Margin comments: capillary adhesion of rough surfaces, reduced to two gaps

1. At "the adhesion energy W"
W is the reversible work, per projected area, of pulling two rigid rough walls apart along their normal at fixed temperature T and relative humidity φ. It counts the capillary part alone. The local gap h ≥ 0 has the normalised distribution P(h). Each patch is treated as a pair of parallel plates, and the side areas of the menisci are neglected. Both walls have the contact angle θ < 90°, measured through the liquid. The statement to be explained is

W = 2γ cos θ × ∫ (1 − h/hₖ) P(h) dh, from h = 0 to hₖ,

with surface tension γ, hₖ = 2rₖ cos θ and the Kelvin radius taken as positive.

2. At "the factor 1 − h/hₖ"
Filling a patch replaces two solid–vapour surfaces by two solid–liquid ones. By Young's law this changes the energy per area by −2γ cos θ. The liquid must also be drawn from undersaturated vapour. For an ideal vapour and an incompressible liquid of molecular volume v, with the difference between saturation and actual vapour pressure dropped from the Laplace pressure, this costs per volume

Δp = (k_B T/v) ln(1/φ) = γ/rₖ.

The change in grand potential per area is therefore

ω(h) = −2γ cos θ + hγ/rₖ = −2γ cos θ (1 − h/hₖ).

It is negative for h < hₖ, so these gaps fill. The term h/hₖ is the price of the liquid volume; without it, every filled patch would count with the full 2γ cos θ.

3. At "mean gap"
Take a model of two oxidised polysilicon surfaces with mean gap b = 10 nm, φ = 0.6 and T = 300 K. The assumed parameters are γ = 0.07 J/m², v = 0.03 nm³ and θ = 30°. They give rₖ = 0.993 nm and hₖ = 1.72 nm.

A single gap equal to b exceeds hₖ, stays empty and gives W = 0. A model with this mean gap and non-zero W thus needs at least two gaps.

4. At "the distribution P(h)"
Let a fraction f of the area have gap h₁ < hₖ, and the fraction 1 − f have gap h₂ > hₖ. Each class is either empty (0) or filled (1), which leaves four states. Their grand potentials per area are

(0,0): 0
(1,0): −2γ cos θ × f(1 − h₁/hₖ)
(0,1): +2γ cos θ × (1 − f)(h₂/hₖ − 1)
(1,1): the sum of the previous two.

The minimum is (1,0). After complete separation the walls are dry and the grand potential is 0, so

W = 2γ cos θ × f(1 − h₁/hₖ).

5. At "the integral"
Inside the integral the factor is linear in h. The integral therefore needs just two facts about P: the filled fraction and the mean gap within it. Let f and h₁ be these two quantities, and h₂ the mean of the empty gaps. The two-gap model then has the same W and the same overall mean gap as the full distribution.

For P(h) = exp(−h/b)/b, write q = exp(−hₖ/b). Then

f = 1 − q
h₁ = b − hₖ q/(1 − q)
h₂ = hₖ + b.

Inserting f and h₁ gives

f(1 − h₁/hₖ) = 1 − q − (b/hₖ)(1 − q) + q = 1 − (b/hₖ)(1 − q),

and hence

W = 2γ cos θ [1 − (b/hₖ)(1 − exp(−hₖ/b))].

This is also what direct integration of the general statement gives.

6. At "numbers"
The model has f = 0.158, h₁ = 0.835 nm and h₂ = 11.7 nm. The four states, in J/m², are

(0,0): 0
(1,0): −0.00985
(0,1): 0.594
(1,1): 0.584

The two-gap model gives W = 0.00985 J/m²; the exponential formula gives 0.00985 J/m².

7. At "work of separation"
The same W follows from the force. Raise the upper wall by z. Class 1 stays filled until h₁ + z = hₖ and pulls with the constant stress fΔp, where Δp = 2γ cos θ/hₖ. Class 2 is empty and does not pull. The work is fΔp(hₖ − h₁), which equals W.

8. At "humidity-dependent"
Now keep f, h₁ and h₂ fixed and vary φ alone. At the matching humidity the slopes also agree: both models have dW/dhₖ = 2γ cos θ × f h₁/hₖ². In the integral, the moving upper limit adds nothing, because the integrand vanishes there.

Away from that humidity the two-gap value cannot exceed the full one. The function max(0, 1 − h/hₖ) is convex in h, so its value at the mean of a class is at most its average over the class. At φ = 0.8 the two gaps give 0.0151 J/m² and the exponential distribution gives 0.0210 J/m². Recomputing f, h₁ and h₂ with the new hₖ restores equality.

Comment 8's step of varying φ alone, with f, h₁ and h₂ kept at their values for φ = 0.6, is plotted here as W against φ for both models. The mean gap b = 10 nm, T = 300 K and the assumed γ, v and θ of comment 3 are held fixed. The curves touch at the matching humidity; on either side the two-gap value lies below the full one, and it is zero at the dry end, where hₖ < h₁ and both classes are empty.

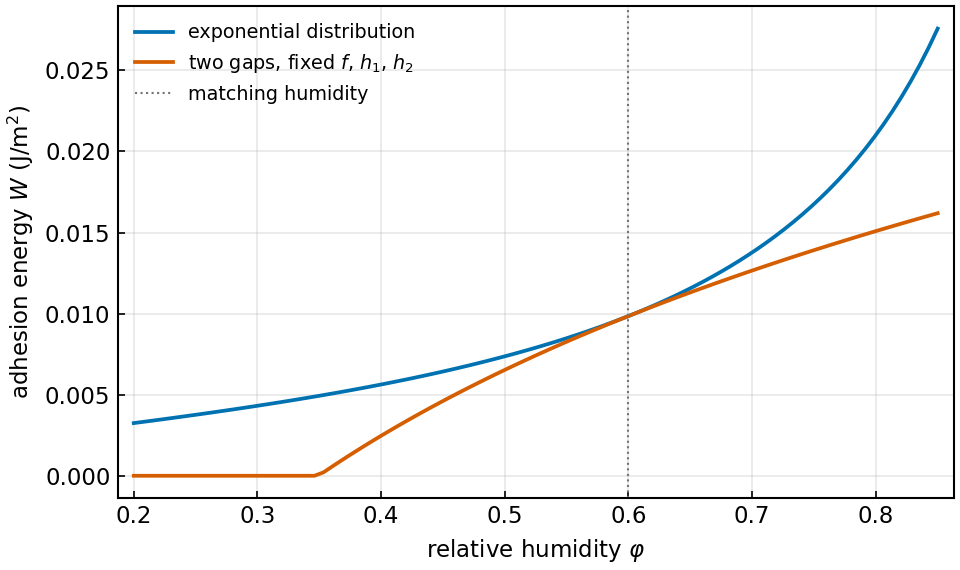

